# Appendix A. The liquid junction potential and the Henderson equation

Two electrolyte solutions of different composition in the same solvent are joined by a layer through which the ions diffuse. This appendix derives the difference of electric potential across the layer at zero current, first as an integral over transference numbers and then in closed form for a single salt and for linear mixing profiles.

## A.1 Premises and conventions

All quantities vary along one coordinate $x$. Solution 1 fills $x\le 0$, solution 2 fills $x\ge L$, and each is uniform. The symbol $\Delta$ means the value in solution 2 minus the value in solution 1, so the junction potential is $\Delta\phi=\phi_2-\phi_1$. Ion $i$ has the signed charge number $z_i\neq 0$, the molar concentration $c_i$ and the molar flux $J_i$, counted positive towards increasing $x$. The gas constant is $R$ and the Faraday constant is $F$.

**P1.** The temperature $T$ and the pressure are uniform. The solvent is at rest, fluxes are measured relative to it, and the ions take part in no reactions.

**P2.** Local equilibrium holds, with the electrochemical potential

$$\tilde\mu_i=\mu_i^\circ+RT\ln a_i+z_iF\phi,\qquad a_i=\gamma_i c_i/c^\circ . \tag{A1}$$

Here $c^\circ$ is the standard concentration, and the activity coefficient $\gamma_i$ is a function of the local composition. The standard potential $\mu_i^\circ$ is independent of $x$ because the solvent is the same throughout.

**P3.** Each flux is linear in the gradient of the ion's own electrochemical potential, without cross-coupling between species:

$$J_i=-\frac{u_ic_i}{|z_i|F}\,\frac{\partial\tilde\mu_i}{\partial x}. \tag{A2}$$

The coefficient $u_i$ is positive for ions of either sign and may depend on the local composition.

**P4.** The solution is locally electroneutral, $\sum_i z_ic_i=0$. This condition takes the place of Poisson's equation.

**P5.** The circuit is open, so no current enters or leaves the two solutions.

Inserting (A1) into (A2) gives

$$J_i=-\frac{RT\,u_ic_i}{|z_i|F}\,\frac{\partial\ln a_i}{\partial x}-\operatorname{sgn}(z_i)\,u_ic_i\,\frac{\partial\phi}{\partial x}. \tag{A3}$$

At uniform composition the ion therefore drifts with the velocity $\operatorname{sgn}(z_i)u_iE$ in the field $E=-\partial\phi/\partial x$, which identifies $u_i$ as the electric mobility. For uniform $\gamma_i$ the first term of (A3) becomes Fick's law, $-D_i\,\partial c_i/\partial x$, with the Einstein relation $D_i=RTu_i/(|z_i|F)$.

## A.2 The potential at zero current

The current density is $j=F\sum_i z_iJ_i$. By P1 each species obeys the continuity equation $\partial c_i/\partial t+\partial J_i/\partial x=0$. Multiplying by $z_iF$, summing over species and using P4 gives $\partial j/\partial x=0$. The current is thus uniform, and by P5 it vanishes at every point. This argument does not require the concentrations to be stationary.

Multiply (A3) by $z_iF$ and sum. Since $z_i/|z_i|=\operatorname{sgn}(z_i)$ and $z_i\operatorname{sgn}(z_i)=|z_i|$,

$$j=-RT\sum_i\operatorname{sgn}(z_i)\,u_ic_i\,\frac{\partial\ln a_i}{\partial x}-F\sum_i|z_i|u_ic_i\,\frac{\partial\phi}{\partial x}. \tag{A4}$$

Define

$$S=\sum_i|z_i|u_ic_i,\qquad \kappa=FS,\qquad t_i=\frac{|z_i|u_ic_i}{S}, \tag{A5}$$

and take $S>0$ throughout, meaning that ions are present at every point. At uniform composition (A4) reads $j=\kappa E$, so $\kappa$ is the conductivity. The transference number $t_i$ is the fraction of that current carried by ion $i$, and $\sum_i t_i=1$. Because $\operatorname{sgn}(z_i)u_ic_i=St_i/z_i$, equation (A4) becomes

$$j=-\kappa\left[\frac{\partial\phi}{\partial x}+\frac{RT}{F}\sum_i\frac{t_i}{z_i}\,\frac{\partial\ln a_i}{\partial x}\right]. \tag{A6}$$

With $j=0$ and $\kappa>0$ the bracket vanishes. Integration from $x=0$ to $x=L$ at a fixed time gives the general result under P1–P5:

$$\boxed{\;\Delta\phi=-\frac{RT}{F}\int_1^2\sum_i\frac{t_i}{z_i}\,d\ln a_i\;} \tag{A7}$$

Both $t_i$ and $a_i$ are functions of the local composition, so (A7) is a line integral along the sequence of compositions met in the layer. Stretching or compressing the layer leaves that sequence, and hence $\Delta\phi$, unchanged.

The division of $\tilde\mu_i$ into a chemical and an electrical part in (A1) is a convention. For any function $\chi$ of the composition, the replacements

$$\phi\to\phi+\chi,\qquad \ln a_i\to\ln a_i-\frac{z_iF\chi}{RT}$$

leave every $\tilde\mu_i$ and every flux unchanged. They add $\Delta\chi$ to the left side of (A7) and $\int\sum_i t_i\,d\chi=\Delta\chi$ to the right side. Equation (A7) therefore holds in each such convention, while the value of $\Delta\phi$ refers to the convention chosen for the single-ion activities.

## A.3 One 1:1 salt

For $z_+=1$ and $z_-=-1$, P4 gives $c_+=c_-=c$. The concentration then cancels from (A5):

$$t_+=\frac{u_+}{u_++u_-},\qquad t_-=\frac{u_-}{u_++u_-}.$$

Introduce the mean activity $a=\sqrt{a_+a_-}$ and the ratio $r=\sqrt{\gamma_+/\gamma_-}$, so that $a_+=ar$ and $a_-=a/r$. Using $t_++t_-=1$, the integrand of (A7) is

$$t_+\,d\ln a_+-t_-\,d\ln a_-=(t_+-t_-)\,d\ln a+d\ln r ,$$

and therefore

$$\Delta\phi=\frac{RT}{F}\int_1^2(t_--t_+)\,d\ln a-\frac{RT}{F}\ln\frac{r_2}{r_1}. \tag{A8}$$

Add two premises: the transference numbers are independent of concentration, and $\gamma_+/\gamma_-$ is the same in both solutions, as it is under the convention $\gamma_+=\gamma_-$. The last term then vanishes and the integral is elementary:

$$\boxed{\;\Delta\phi=(t_--t_+)\,\frac{RT}{F}\ln\frac{a_2}{a_1}\;} \tag{A9}$$

The concentration profile does not appear. If $a_2<a_1$ and the anion is the more mobile ion, $\Delta\phi$ is negative: the side of lower activity takes the sign of the faster ion. For equal mobilities the potential vanishes.

The electrochemical potential difference of the anion is free of the single-ion convention. From (A1), $\Delta\tilde\mu_-=RT\,\Delta\ln(a/r)-F\Delta\phi$. On inserting (A8) the terms in $r$ cancel, and $1-t_-+t_+=2t_+$ leaves

$$\Delta\tilde\mu_-=2RT\int_1^2t_+\,d\ln a . \tag{A10}$$

## A.4 Linear mixing and the Henderson equation

To evaluate (A7) for any number of ions, add three premises to P1–P5.

**H1.** Each activity coefficient is uniform, so that $d\ln a_i=dc_i/c_i$.

**H2.** Each mobility is independent of composition.

**H3.** The solution at every point is a mixture of the two end solutions:

$$c_i(x)=c_i^{(1)}+s(x)\,\Delta c_i,\qquad \Delta c_i=c_i^{(2)}-c_i^{(1)}. \tag{A11}$$

The mixing fraction $s(x)$ is the same for all ions and rises smoothly from $s(0)=0$ to $s(L)=1$. It need not be linear in $x$. Since both end solutions are neutral, (A11) satisfies P4.

By H1 and (A5), the concentration $c_i$ cancels in each term of the integrand:

$$\sum_i\frac{t_i}{z_i}\,d\ln a_i=\frac{1}{S}\sum_i\operatorname{sgn}(z_i)\,u_i\,dc_i . \tag{A12}$$

By H3, $dc_i=\Delta c_i\,ds$. By H2, the sum in (A12) is then a constant times $ds$, and $S$ is linear in $s$:

$$\sum_i\operatorname{sgn}(z_i)\,u_i\,dc_i=B\,ds,\qquad S=S_1+s\,\Delta S,$$

where

$$B=\sum_i\operatorname{sgn}(z_i)\,u_i\,\Delta c_i,\qquad \Delta S=\sum_i|z_i|u_i\,\Delta c_i=S_2-S_1 .$$

The function $S$ lies between the positive values $S_1$ and $S_2$, so the integrand has no singularity. For $\Delta S\neq0$,

$$\Delta\phi=-\frac{RT}{F}\int_0^1\frac{B\,ds}{S_1+s\,\Delta S}=-\frac{RT}{F}\,\frac{B}{\Delta S}\,\ln\frac{S_2}{S_1}. \tag{A13}$$

Writing out the sums gives the **Henderson equation**:

$$\boxed{\;\Delta\phi=-\frac{RT}{F}\,\frac{\sum_i\operatorname{sgn}(z_i)\,u_i\,\Delta c_i}{\sum_i|z_i|\,u_i\,\Delta c_i}\,\ln\frac{\sum_i|z_i|\,u_i\,c_i^{(2)}}{\sum_i|z_i|\,u_i\,c_i^{(1)}}\;} \tag{A14}$$

The argument of the logarithm is the conductivity ratio $\kappa_2/\kappa_1$. If the conductivities are equal, the integrand in (A13) is constant and $\Delta\phi=-(RT/F)B/S_1$, which is also the limit of (A14) as $\Delta S\to0$. Multiplying all mobilities by a common factor leaves (A14) unchanged, and exchanging the two solutions reverses its sign.

## A.5 The role of the mixing premise

**A single salt.** For one cation and one anion, P4 gives $z_+c_+=|z_-|c_-\equiv n$. The composition is fixed by the single variable $n$, so the integral of (A12) depends on the end values alone and H3 imposes no restriction on the result. Here $S=(u_++u_-)n$ and $B=(u_+/z_+-u_-/|z_-|)\,\Delta n$, and (A14) reduces to

$$\Delta\phi=\frac{RT}{F}\left(\frac{t_-}{|z_-|}-\frac{t_+}{z_+}\right)\ln\frac{n_2}{n_1}. \tag{A15}$$

For a 1:1 salt this is (A9) with concentrations in place of activities.

**Two salts.** Take the 1:1 salts AX and BX with a common anion, at concentrations $p$ and $q$. Under H1 and H2, expression (A12) becomes $P\,dp+Q\,dq$, with

$$P=\frac{u_A-u_X}{S},\qquad Q=\frac{u_B-u_X}{S},\qquad S=(u_A+u_X)\,p+(u_B+u_X)\,q .$$

Differentiation gives

$$\frac{\partial P}{\partial q}-\frac{\partial Q}{\partial p}=\frac{2u_X(u_B-u_A)}{S^2}. \tag{A16}$$

For $u_A\neq u_B$ this has a fixed nonzero sign. By Green's theorem, two paths that join the same end solutions and bound a region of the $(p,q)$ plane then give different potentials. The end compositions do not determine $\Delta\phi$ in this case, and H3 completes the problem by selecting the straight path. For pure AX as solution 1 and pure BX as solution 2, both at concentration $c$, one has $B=\Delta S=(u_B-u_A)c$, and the straight path gives

$$\Delta\phi=-\frac{RT}{F}\ln\frac{u_B+u_X}{u_A+u_X}. \tag{A17}$$

## A.6 Profile and consistency of electroneutrality

Consider one 1:1 salt with $\gamma_\pm=1$ and constant mobilities, and take $\phi$ to be the mean electrostatic potential. At zero current (A6) gives

$$\frac{\partial\phi}{\partial x}=(t_--t_+)\,\frac{RT}{F}\,\frac{1}{c}\,\frac{\partial c}{\partial x}. \tag{A18}$$

Substitution into (A3) yields $J_+=-2t_-D_+\,\partial c/\partial x$ and $J_-=-2t_+D_-\,\partial c/\partial x$. Since $t_\pm=D_\pm/(D_++D_-)$, the two fluxes coincide:

$$J_+=J_-=-D\,\frac{\partial c}{\partial x},\qquad D=\frac{2D_+D_-}{D_++D_-}. \tag{A19}$$

The field slows the faster ion and speeds up the slower one until they move together. If the ends are held at $c_1$ and $c_2$, the steady flux is uniform. The concentration is then linear in $x$, and (A18) integrates to

$$c(x)=c_1+\frac{x}{L}\,\Delta c,\qquad \phi(x)=\phi_1+(t_--t_+)\,\frac{RT}{F}\ln\frac{c(x)}{c_1}. \tag{A20}$$

For a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation gives the charge density that this potential requires inside the layer:

$$\rho=-\varepsilon\,\frac{d^2\phi}{dx^2}=\varepsilon\,(t_--t_+)\,\frac{RT}{F}\left(\frac{\Delta c}{Lc}\right)^2 .$$

The corresponding relative imbalance, $\delta=(c_+-c_-)/(2c)=\rho/(2Fc)$, is

$$\delta=(t_--t_+)\left(\frac{\lambda_D}{L}\,\frac{\Delta c}{c}\right)^2,\qquad \lambda_D^2=\frac{\varepsilon RT}{2F^2c}, \tag{A21}$$

where $\lambda_D$ is the local Debye length. Premise P4 is self-consistent inside the layer when $|\delta|\ll1$. As $|\delta|\propto c^{-3}$, this condition is most demanding at the dilute end.

## A.7 Numerical illustration

Let solution 1 be LiCl at 0.1 mol/L and solution 2 be LiCl at 0.001 mol/L, at a temperature of 298.15 K. The salt is represented by a fully dissociated model electrolyte with assumed constant mobilities of 4 × 10⁻⁸ m²/(V s) for the cation and 8 × 10⁻⁸ m²/(V s) for the anion. The relative permittivity is assumed to be 80 and the layer thickness is assumed to be 1 mm. All results below are those of this model.

The transference numbers are $t_+$ = 0.333 and $t_-$ = 0.667, and $RT/F$ = 25.69 mV. In the Henderson equation, $B/\Delta S$ = −0.333 and $S_2/S_1$ = 0.010, whose natural logarithm is −4.605. For unit activity coefficients, (A14) and (A9) both give

$\Delta\phi$ = **−39.4 mV**.

The dilute solution is negative with respect to the concentrated one, because the anion is the faster ion of the model.

The two ions cross the layer with the common diffusion coefficient $D$ = 1.37 × 10⁻⁹ m²/s. By (A20), half of the potential difference is reached where $c=\sqrt{c_1c_2}$, so the other half falls across the last 9.1 % of the layer, next to the dilute solution. At the dilute end $\lambda_D$ = 9.71 nm and (A21) gives $\delta$ = 3.1 × 10⁻⁷, which meets the condition $|\delta|\ll1$.

The potential $\phi(x)-\phi_1$ of (A20) is plotted across the layer for $c_2$ = 0.001 mol/L and for two smaller dilutions, with $c_1$ = 0.1 mol/L, the same mobilities and temperature, and unit activity coefficients. Although the concentration is linear in $x$ in each case, the potential falls ever more steeply next to solution 2 as that solution is diluted. The lowest curve reaches half of its final value of −39.4 mV only at $x/L$ = 0.91.

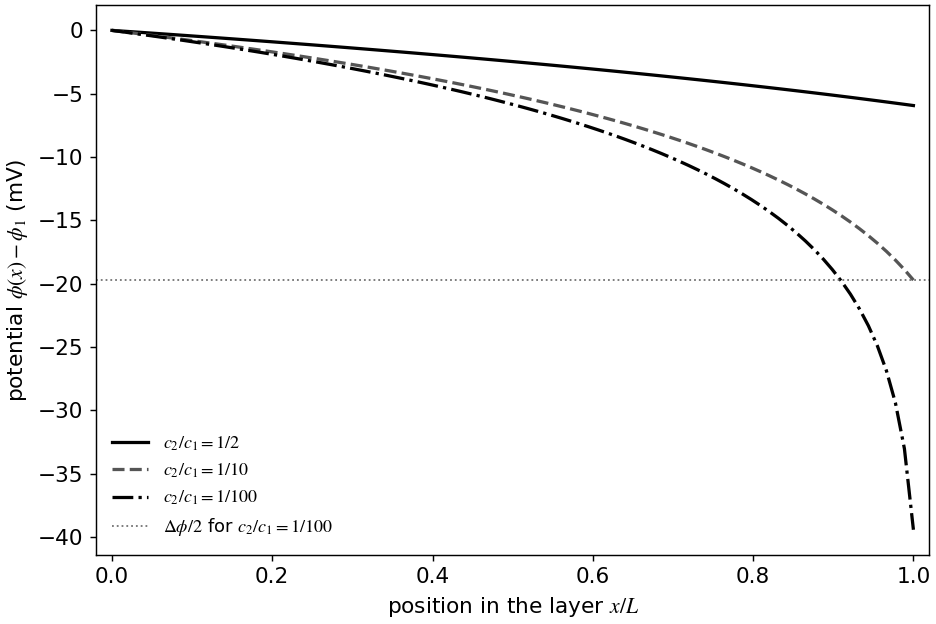

To evaluate (A9) with nonideal activities, treat the ions as charged hard spheres with an assumed common diameter $d$ = 0.4 nm in a dielectric continuum. The Debye–Hückel law, which follows from the linearised Poisson–Boltzmann equation for this model, gives

$$\ln\gamma_+=\ln\gamma_-=-\frac{\ell_B}{2(\lambda_D+d)},\qquad \ell_B=\frac{e^2}{4\pi\varepsilon k_BT},$$

where $e$ is the elementary charge and $k_B$ the Boltzmann constant. The two activity coefficients are equal, so $r=1$ and (A9) applies. With $\ell_B$ = 0.701 nm, and $\lambda_D$ = 0.971 nm in the concentrated solution, the activity coefficients are 0.775 in solution 1 and 0.966 in solution 2. The activity ratio $a_2/a_1$ = 0.0125 is closer to unity than the concentration ratio. This lowers the magnitude of the junction potential by 1.9 mV, to

$\Delta\phi$ = **−37.5 mV**.